# The Amovilli–Mennucci dispersion factor

**Problem.** A solute occupies a cavity in a dielectric of refractive index $n$ and characteristic excitation energy $I$. Show that the dispersion contribution to its solvation free energy is proportional to the solvent factor

$$F=\frac{n^2-1}{n\,(n+\Omega/I)},$$

where $\Omega$ is a mean excitation energy of the solute. Express the quantity that multiplies $F$ through the ground-state density matrix of the solute. Evaluate the result for a model of H⁻ in a spherical cavity.

## 1. Premises and conventions

Hartree atomic units are used, $\hbar=e=m_e=4\pi\varepsilon_0=1$. Lengths are in bohr ($a_0$); energies and frequencies are in hartree ($E_h$). The cavity has a smooth closed surface $\Gamma$, whose unit normal $\mathbf u$ points from the cavity into the dielectric. The Hamiltonians are real, and their eigenfunctions are chosen real.

**P1. Separate partners.** Solute and solvent have fixed nuclei and exchange no electrons. Each is in a non-degenerate electronic ground state. Thermal excitation is left out, and the energy shift at fixed cavity is identified with the contribution to the free energy.

**P2. Coupling.** The partners interact through the instantaneous Coulomb potential, treated in second-order perturbation theory. The dispersion term $G_{\rm disp}$ is defined as the part of the second-order energy in which both partners are excited.

**P3. Confinement.** The solute wave functions vanish outside the cavity. The density goes to zero at $\Gamma$ fast enough for the quantity $Q$ of Section 5 to be finite.

**P4. Dielectric.** The permittivity is 1 inside the cavity. Outside, the solvent is a homogeneous, local, isotropic dielectric, whose electronic permittivity at imaginary frequency is

$$\varepsilon(i\omega)=1+(n^2-1)\frac{I^2}{I^2+\omega^2},\qquad n>1,\quad I>0. \tag{1}$$

Thus $\varepsilon$ falls from $n^2$ at $\omega=0$ to 1 as $\omega\to\infty$.

**P5. Surface charge.** The polarization charge on $\Gamma$ is calculated from the field of the source alone. The field of the polarization charge itself is omitted from the boundary condition.

**P6. Mean excitation energy.** In the frequency-dependent factor, all excitation energies of the solute are replaced by one value $\Omega>0$.

**P7. Ground state.** The solute ground state is represented by a closed-shell determinant of real orthonormal orbitals $\phi_i$.

## 2. The Casimir–Polder form of the second-order energy

Let $|j\rangle$ be the solute states, with excitation energies $\omega_j$, and $|m\rangle$ the solvent states, with excitation energies $\eta_m$. Let $\hat\rho(\mathbf r)=\sum_k\delta(\mathbf r-\mathbf r_k)$ be the electron number density of the solute, and $\hat\Phi(\mathbf r)$ the electrostatic potential of the solvent charges. By P2 the coupling is

$$\hat W=\int\left[\rho_{\rm nuc}(\mathbf r)-\hat\rho(\mathbf r)\right]\hat\Phi(\mathbf r)\,d\mathbf r .$$

Define the transition densities $\rho_j(\mathbf r)=\langle j|\hat\rho(\mathbf r)|0\rangle$ and the transition potentials $\Phi_m(\mathbf r)=\langle m|\hat\Phi(\mathbf r)|0\rangle$. The nuclear charge density is a fixed function, so it has no matrix element between orthogonal solute states. For $j\ne0$ the element of $\hat W$ between the ground state and the product state $|j\rangle|m\rangle$ is therefore $-\int\rho_j\Phi_m\,d\mathbf r$, and

$$G_{\rm disp}=-\sum_{j\ne0}\sum_{m\ne0}\frac{\left[\int\rho_j\Phi_m\,d\mathbf r\right]^2}{\omega_j+\eta_m}. \tag{2}$$

**Separating the denominator.** For positive $A\ne B$, partial fractions give

$$\frac{AB}{(A^2+\omega^2)(B^2+\omega^2)}=\frac{AB}{B^2-A^2}\left[\frac1{A^2+\omega^2}-\frac1{B^2+\omega^2}\right].$$

The two terms in the bracket integrate over $0<\omega<\infty$ to $\frac{\pi}{2}\cdot\frac{1}{A}$ and $\frac{\pi}{2}\cdot\frac{1}{B}$. Their difference is $\frac{\pi}{2}\cdot\frac{B-A}{AB}$, so

$$\frac2\pi\int_0^\infty\frac{A}{A^2+\omega^2}\,\frac{B}{B^2+\omega^2}\,d\omega=\frac1{A+B}. \tag{3}$$

The case $A=B$ follows by continuity. With $A=\omega_j$ and $B=\eta_m$, Eq. (3) turns the denominator of Eq. (2) into a product of a solute factor and a solvent factor.

**Identifying the solvent factor.** Place in the cavity a weak classical charge density $q(\mathbf r)e^{\omega t}$, switched on from $t=-\infty$. This time dependence is $e^{-izt}$ at the imaginary frequency $z=i\omega$. Put $W_m=\int q\Phi_m\,d\mathbf r$ and measure energies from the ground state. To first order the amplitude $b_m$ of solvent state $m$ obeys

$$i\dot b_m=\eta_mb_m+W_me^{\omega t},\qquad\text{so that}\qquad b_m=-\frac{W_me^{\omega t}}{\eta_m-i\omega}.$$

The induced potential is $\sum_{m\ne0}(b_m+b_m^*)\Phi_m$. With the common factor $e^{\omega t}$ removed, it reads

$$\Phi_{\rm ind}(\mathbf r)=-\int\chi(\mathbf r,\mathbf r';i\omega)\,q(\mathbf r')\,d\mathbf r',\qquad \chi=\sum_{m\ne0}\frac{2\eta_m\,\Phi_m(\mathbf r)\Phi_m(\mathbf r')}{\eta_m^2+\omega^2}. \tag{4}$$

Insert Eq. (3) into Eq. (2). All terms have the same sign, so sums and integral may be interchanged. The sum over $m$ then gives $\chi/2$, which leaves the Casimir–Polder form

$$G_{\rm disp}=-\frac1\pi\int_0^\infty d\omega\sum_{j\ne0}\frac{\omega_j}{\omega_j^2+\omega^2}\iint\rho_j(\mathbf r)\,\chi(\mathbf r,\mathbf r';i\omega)\,\rho_j(\mathbf r')\,d\mathbf r\,d\mathbf r'. \tag{5}$$

The solvent now enters through its reaction potential, which P4 and P5 determine.

## 3. The response of the dielectric

By P3 the dielectric contains no source charge. Since it is homogeneous, its polarization $(\varepsilon-1)\mathbf E/4\pi$ has no divergence, and all polarization charge lies on $\Gamma$. The outward normal of the dielectric is $-\mathbf u$, so the surface density is

$$\sigma=-\frac{\varepsilon-1}{4\pi}\,\mathbf E_{\rm out}\cdot\mathbf u=-\frac1{4\pi}\,\frac{\varepsilon-1}{\varepsilon}\,\mathbf E_{\rm in}\cdot\mathbf u .$$

The second form uses the continuity of the normal displacement, $\varepsilon\,\mathbf E_{\rm out}\cdot\mathbf u=\mathbf E_{\rm in}\cdot\mathbf u$, where "in" and "out" denote the two sides of $\Gamma$.

A unit charge at $\mathbf r$ produces at a surface point $\mathbf s$ the potential and normal field

$$v(\mathbf s,\mathbf r)=\frac1{|\mathbf s-\mathbf r|},\qquad e(\mathbf s,\mathbf r)=-\mathbf u\cdot\nabla_{\mathbf s}v=\frac{\mathbf u\cdot(\mathbf s-\mathbf r)}{|\mathbf s-\mathbf r|^3}.$$

P5 replaces $\mathbf E_{\rm in}$ by the field of $q$, which gives

$$\sigma(\mathbf s)=-\frac{f(i\omega)}{4\pi}\int e(\mathbf s,\mathbf r')\,q(\mathbf r')\,d\mathbf r',\qquad f=\frac{\varepsilon-1}{\varepsilon}.$$

The potential of this charge is $\Phi_{\rm ind}(\mathbf r)=\oint_\Gamma v(\mathbf s,\mathbf r)\sigma(\mathbf s)\,dS$. Comparison with Eq. (4) shows that the response separates into a function of frequency and a geometrical kernel:

$$\chi(\mathbf r,\mathbf r';i\omega)=f(i\omega)\,K(\mathbf r,\mathbf r'),\qquad K(\mathbf r,\mathbf r')=\frac1{4\pi}\oint_\Gamma v(\mathbf s,\mathbf r)\,e(\mathbf s,\mathbf r')\,dS. \tag{6}$$

**Symmetry and sign of the kernel.** For $\mathbf r$ and $\mathbf r'$ inside the cavity, both potentials are harmonic in the exterior region and decay as $1/s$. Green's first identity, applied to that region, has no contribution from infinity and gives

$$K(\mathbf r,\mathbf r')=\frac1{4\pi}\int_{\rm ext}\nabla_{\mathbf s}v(\mathbf s,\mathbf r)\cdot\nabla_{\mathbf s}v(\mathbf s,\mathbf r')\,d\mathbf s .$$

Hence $K$ is symmetric, as Eq. (4) requires. If $\mathbf E_j$ is the field of a charge density $\rho_j$, the weight of transition $j$ is

$$k_j\equiv\iint\rho_j(\mathbf r)K(\mathbf r,\mathbf r')\rho_j(\mathbf r')\,d\mathbf r\,d\mathbf r'=\frac1{4\pi}\int_{\rm ext}|\mathbf E_j|^2\,d\mathbf s\ \ge0. \tag{7}$$

## 4. The frequency integral

Substitution of Eqs. (6) and (7) into Eq. (5) gives

$$G_{\rm disp}=-\frac12\sum_{j\ne0}F(\omega_j)\,k_j,\qquad F(w)\equiv\frac2\pi\int_0^\infty\frac{w}{w^2+\omega^2}\,f(i\omega)\,d\omega. \tag{8}$$

Over a common denominator, Eq. (1) is $\varepsilon=(n^2I^2+\omega^2)/(I^2+\omega^2)$. The factor $I^2+\omega^2$ cancels in $(\varepsilon-1)/\varepsilon$, and

$$f(i\omega)=\frac{(n^2-1)I^2}{n^2I^2+\omega^2}=\frac{(n^2-1)I}{n}\cdot\frac{nI}{(nI)^2+\omega^2}. \tag{9}$$

The integral in Eq. (8) is thus Eq. (3) with $A=w$ and $B=nI$, multiplied by a constant:

$$F(w)=\frac{(n^2-1)I}{n}\cdot\frac1{w+nI}=\frac{n^2-1}{n\,(n+w/I)}. \tag{10}$$

**Check without integration.** Equations (6) and (9) have the form of Eq. (4) for a solvent whose coupled excitations all lie at $\eta_m=nI$, with

$$\sum_{m\ne0}\Phi_m(\mathbf r)\Phi_m(\mathbf r')=\frac{(n^2-1)I}{2n}\,K(\mathbf r,\mathbf r').$$

Putting these values directly into Eq. (2) gives

$$G_{\rm disp}=-\sum_{j\ne0}\frac{(n^2-1)I}{2n}\,\frac{k_j}{\omega_j+nI},$$

which agrees with Eqs. (8) and (10). The energy denominator contains $nI$ because the poles of $f$ are the zeros of $\varepsilon$, and Eq. (1) vanishes at $\omega^2=-n^2I^2$.

## 5. Mean excitation energy and closure

By P6 the factor $F$ comes out of the sum in Eq. (8):

$$G_{\rm disp}=-\frac12F(\Omega)\,Q,\qquad Q=\sum_{j\ne0}k_j. \tag{11}$$

For $Q>0$, Eq. (11) has the same value as Eq. (8) when $\Omega$ satisfies

$$\frac1{\Omega+nI}=\sum_{j\ne0}\frac{k_j}{Q}\,\frac1{\omega_j+nI}.$$

By Eq. (7) the weights $k_j/Q$ are non-negative, and they sum to 1. The right side is therefore positive and does not exceed $1/(\omega_1+nI)$, where $\omega_1$ is the lowest excitation energy. The left side decreases monotonically to zero as $\Omega$ grows. There is consequently one such $\Omega$, and it obeys $\Omega\ge\omega_1$. Under P6 it is supplied as a parameter.

**Removing the excited states.** Completeness gives $\sum_{j\ne0}|j\rangle\langle j|=1-|0\rangle\langle0|$. With $\rho$ the ground-state density,

$$C(\mathbf r,\mathbf r')\equiv\sum_{j\ne0}\rho_j(\mathbf r)\rho_j(\mathbf r')=\langle0|\hat\rho(\mathbf r)\hat\rho(\mathbf r')|0\rangle-\rho(\mathbf r)\rho(\mathbf r').$$

The product of the two density operators is a double sum over electrons. The terms in which both operators refer to the same electron give $\rho(\mathbf r)\delta(\mathbf r-\mathbf r')$. The others give the pair density $\rho^{(2)}$, normalized to $N(N-1)$ for $N$ electrons. Thus

$$C=\rho(\mathbf r)\,\delta(\mathbf r-\mathbf r')+\rho^{(2)}(\mathbf r,\mathbf r')-\rho(\mathbf r)\rho(\mathbf r').$$

For the determinant of P7, define the spin-summed density matrix

$$\gamma(\mathbf r,\mathbf r')=2\sum_i^{\rm occ}\phi_i(\mathbf r)\phi_i(\mathbf r'),\qquad\rho(\mathbf r)=\gamma(\mathbf r,\mathbf r).$$

By the Slater–Condon rules, the pair density is the product of the densities minus one exchange term for each spin. Each spin has the density matrix $\gamma/2$, so $\rho^{(2)}=\rho(\mathbf r)\rho(\mathbf r')-2(\gamma/2)^2$. The products of densities cancel in $C$:

$$C(\mathbf r,\mathbf r')=\rho(\mathbf r)\,\delta(\mathbf r-\mathbf r')-\tfrac12\gamma(\mathbf r,\mathbf r')^2. \tag{12}$$

Orthonormality of the orbitals gives $\int\gamma^2\,d\mathbf r'=2\rho(\mathbf r)$, and hence $\int C\,d\mathbf r'=0$. This agrees with $\int\rho_j\,d\mathbf r=N\langle j|0\rangle=0$: a transition density carries no net charge, even when the solute is an ion.

## 6. The result

Equations (7) and (11) give $Q=\iint CK\,d\mathbf r\,d\mathbf r'$. Inserting Eqs. (10) and (12) yields, under premises P1–P7,

$$\boxed{\,G_{\rm disp}=-\frac12\,\frac{n^2-1}{n\,(n+\Omega/I)}\left[\int\rho(\mathbf r)K(\mathbf r,\mathbf r)\,d\mathbf r-\frac12\iint K(\mathbf r,\mathbf r')\,\gamma(\mathbf r,\mathbf r')^2\,d\mathbf r\,d\mathbf r'\right]} \tag{13}$$

The prefactor contains the Amovilli–Mennucci factor $F=F(\Omega)$. The bracket is $Q$, fixed by the cavity and the ground-state density matrix. Since $F>0$ and $Q\ge0$, the dispersion term cannot be positive.

**Form in a basis.** Expand the orbitals in real functions $g_\mu$ confined to the cavity, with overlap matrix $S$, so that $\gamma=\sum_{\mu\nu}P_{\mu\nu}\,g_\mu(\mathbf r)g_\nu(\mathbf r')$. Equation (12) can be written as $C=\gamma\,[\delta(\mathbf r-\mathbf r')-\gamma/2]$. For a complete basis,

$$\delta(\mathbf r-\mathbf r')=\sum_{\kappa\lambda}(S^{-1})_{\kappa\lambda}\,g_\kappa(\mathbf r)g_\lambda(\mathbf r').$$

Introduce the surface potential and the normal field of a product of basis functions,

$$V_{\mu\kappa}(\mathbf s)=\int g_\mu g_\kappa\,v(\mathbf s,\mathbf r)\,d\mathbf r,\qquad E_{\nu\lambda}(\mathbf s)=\int g_\nu g_\lambda\,e(\mathbf s,\mathbf r)\,d\mathbf r .$$

With the kernel of Eq. (6), Eq. (13) becomes

$$G_{\rm disp}=-\frac{F}{8\pi}\sum_{\mu\nu\kappa\lambda}P_{\mu\nu}\left(S^{-1}-\tfrac12P\right)_{\kappa\lambda}\oint_\Gamma V_{\mu\kappa}E_{\nu\lambda}\,dS. \tag{14}$$

The matrix $S^{-1}$ represents the projector on the whole basis, and $P/2$ the projector on the occupied orbitals. Their difference projects on the unoccupied orbitals. In a finite basis, Eq. (14) is therefore the closure sum restricted to excitations into the unoccupied orbitals that the basis contains.

**Limits of the factor.** By Eq. (10), $F$ decreases monotonically with $\Omega$, and

$$F\to1-\frac1{n^2}\quad(\Omega\ll nI),\qquad F\simeq\frac{(n^2-1)I}{n\,\Omega}\quad(\Omega\gg nI).$$

The first limit is $f(0)$: the solvent responds to slow fluctuations of the solute with its static electronic permittivity. At any $\Omega$, the factor is this limit multiplied by $nI/(nI+\Omega)$.

Where does the factor pass from one limit to the other? The plot shows $F$ and its two limiting forms against $\Omega$, for the assumed values $n$ = 1.4 and $I$ = 0.5 $E_h$ of Section 8. The two forms cross at $\Omega=nI$ = 0.700 $E_h$, where $F$ is half of either, and the value $\Omega$ = 0.4 $E_h$ assumed for the model H⁻ ion lies in this transition region, where both overestimate $F$.

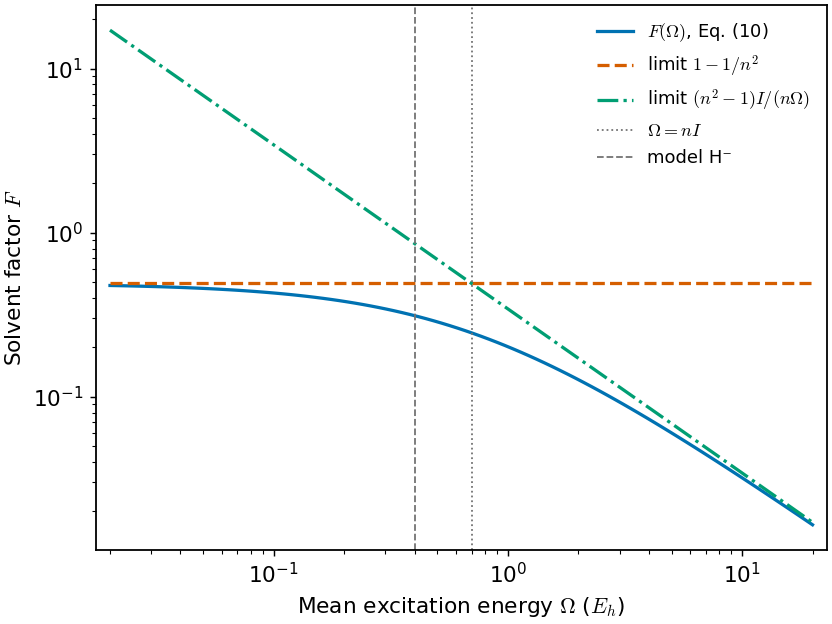

## 7. The spherical cavity

Take a sphere of radius $a$ about the origin. For $r<a$, the Legendre expansion of the Coulomb potential and its radial derivative give on the surface

$$v=\sum_{l=0}^\infty\frac{r^l}{a^{l+1}}P_l(\hat{\mathbf s}\cdot\hat{\mathbf r}),\qquad e=\sum_{l=0}^\infty\frac{(l+1)\,r^l}{a^{l+2}}P_l(\hat{\mathbf s}\cdot\hat{\mathbf r}).$$

The integral of $P_l(\hat{\mathbf s}\cdot\hat{\mathbf r})P_{l'}(\hat{\mathbf s}\cdot\hat{\mathbf r}')$ over the directions of $\mathbf s$ is $4\pi\delta_{ll'}P_l(\hat{\mathbf r}\cdot\hat{\mathbf r}')/(2l+1)$. The surface element supplies a factor $a^2$, so Eq. (6) gives

$$K(\mathbf r,\mathbf r')=\sum_{l=0}^\infty c_l\,\frac{(rr')^l}{a^{2l+1}}P_l(\hat{\mathbf r}\cdot\hat{\mathbf r}'),\qquad c_l=\frac{l+1}{2l+1}. \tag{15}$$

On the diagonal put $x=r/a$ and write $c_l=\tfrac12[1+1/(2l+1)]$. The first part gives a geometric series, and the second the series of ${\rm artanh}\,x$ divided by $x$:

$$K(\mathbf r,\mathbf r)=\frac1{2a}\left[\frac1{1-x^2}+\frac{{\rm artanh}\,x}{x}\right]. \tag{16}$$

Near the wall this grows as $1/[4(a-r)]$. A density that vanishes there as $(a-r)^2$ therefore satisfies P3.

**Check against London's formula.** The $l=1$ term of Eq. (15) is $c_1(\mathbf r\cdot\mathbf r')/a^3$, with $c_1=2/3$. With the transition moments $\mathbf d_j=\int\mathbf r\rho_j\,d\mathbf r$, it contributes $Q_1=(2/3a^3)\sum_{j\ne0}|\mathbf d_j|^2$ to $Q$. When all excitation energies equal $\Omega$, the mean static polarizability of the solute is $\alpha_A=(2/3\Omega)\sum_{j\ne0}|\mathbf d_j|^2$. Hence $Q_1=\Omega\alpha_A/a^3$.

For a dilute solvent of number density $N_B$ and polarizability $\alpha_B$, we have $n^2-1=4\pi N_B\alpha_B$ to first order in $N_B$. To the same order $F=4\pi N_B\alpha_BI/(I+\Omega)$, and the dipole term of Eq. (11) is

$$G_1=-\frac{2\pi N_B\,\alpha_A\alpha_B}{a^3}\,\frac{\Omega I}{\Omega+I}.$$

London's pair energy for two particles with single excitation energies $\Omega$ and $I$ is $-C_6/R^6$, with $C_6=\tfrac32\alpha_A\alpha_B\,\Omega I/(\Omega+I)$. Its integral over the solvent is

$$-\int_a^\infty\frac{C_6}{R^6}\,4\pi N_BR^2\,dR=-\frac{4\pi N_BC_6}{3a^3}=G_1,$$

which confirms the sign and the numerical coefficient of Eq. (13).

**The effect of P5 in a sphere.** Let a source have the potential $r^{-l-1}P_l$. Write its reaction potential inside as $-A_l\,r^lP_l/a^{2l+1}$ and the total potential outside as $B_l\,r^{-l-1}P_l$. Without P5, continuity of the potential and of the normal displacement requires

$$1-A_l=B_l,\qquad l+1+lA_l=\varepsilon(l+1)B_l,$$

with the solution

$$A_l=\frac{c_l(\varepsilon-1)}{1+c_l(\varepsilon-1)}.$$

With P5, Eqs. (6) and (15) give $c_lf$ in place of $A_l$. The ratio is $A_l/(c_lf)=\varepsilon/[1+c_l(\varepsilon-1)]$. Since $\tfrac12<c_l\le1$ and $1<\varepsilon\le n^2$, it lies between 1 and $2n^2/(n^2+1)$.

By the addition theorem of spherical harmonics, each multipole enters Eq. (5) through a sum of squared moments, so all contributions have the same sign. Dropping P5 would therefore multiply the energy of Eq. (8) by a factor between those same bounds. Both bounds tend to 1 as $n\to1$.

## 8. Numerical illustration: a model H⁻ ion

Place a proton at the centre of the sphere, and put two electrons of opposite spin in the assumed orbital

$$\phi(r)\propto\left(1-\frac ra\right)e^{-\zeta r}\quad(r<a),\qquad\phi=0\quad(r\ge a).$$

Its density vanishes as $(a-r)^2$, so P3 holds. All five parameters are assumed values of a model system, and the results belong to that model.

| Assumed parameter | Value |
|---|---|
| Cavity radius $a$ | 5 $a_0$ |
| Orbital exponent $\zeta$ | 0.4 $a_0^{-1}$ |
| Mean excitation energy $\Omega$ | 0.4 $E_h$ |
| Refractive index $n$ | 1.4 |
| Solvent excitation energy $I$ | 0.5 $E_h$ |

**Solvent factor.** The ratio $\Omega/I$ is 0.800, and the solvent excitation $nI$ lies at 0.700 $E_h$. Equation (10) gives $F$ = 0.312, which is 0.636 times the limit $1-1/n^2$ = 0.490.

**Closure expression.** Here $\rho=2\phi^2$ and $\gamma=2\phi(r)\phi(r')$, so the bracket of Eq. (13) is

$$Q=2\int K(\mathbf r,\mathbf r)\,\phi(r)^2\,d\mathbf r-2\iint K(\mathbf r,\mathbf r')\,\phi(r)^2\phi(r')^2\,d\mathbf r\,d\mathbf r'.$$

In the double integral both densities are spherical, and the angular integration removes every term of Eq. (15) with $l\ge1$. The remaining term is the constant $1/a$. It cancels the $l=0$ term of the first integral, as the absence of net transition charge requires. With Eq. (16),

$$Q=\frac2a\left\langle\frac1{2(1-x^2)}+\frac{{\rm artanh}\,x}{2x}-1\right\rangle=\sum_{l=1}^\infty Q_l,\qquad Q_l=\frac{2c_l}{a}\langle x^{2l}\rangle. \tag{17}$$

The average of a function $h$ over the orbital is

$$\langle h\rangle=\frac1{M_0}\int_0^1h(x)\,x^2(1-x)^2e^{-2\zeta ax}\,dx,\qquad M_0=\int_0^1x^2(1-x)^2e^{-2\zeta ax}\,dx .$$

For $2\zeta a$ = 4.0, quadrature gives $M_0$ = 0.00595. The average in the closed form of Eq. (17) is 0.163, so $Q$ = 0.0651 $E_h$.

**Multipole contributions.** Each multipole contributes $G_l=-FQ_l/2$. The row for $l\ge4$ is the closed form minus the first three terms.

| $l$ | $c_l$ | $\langle x^{2l}\rangle$ | $Q_l$ ($E_h$) | $G_l$ (kJ/mol) |
|---|---|---|---|---|
| 1 | 2/3 | 0.163 | 0.0436 | −17.8 |
| 2 | 3/5 | 0.0478 | 0.0115 | −4.70 |
| 3 | 4/7 | 0.0192 | 0.00438 | −1.79 |
| $\ge4$ | | | 0.00566 | −2.32 |
| Total | | | 0.0651 | −26.6 |

The dipole term supplies 67% of the total. Because $F$ is common to all multipoles, this share is independent of $n$, $I$ and $\Omega$.

**Answer.** The dispersion contribution to the solvation free energy of the model anion is $G_{\rm disp}=-FQ/2$ = −0.0101 $E_h$, that is, −0.276 eV per ion or **−26.6 kJ/mol**.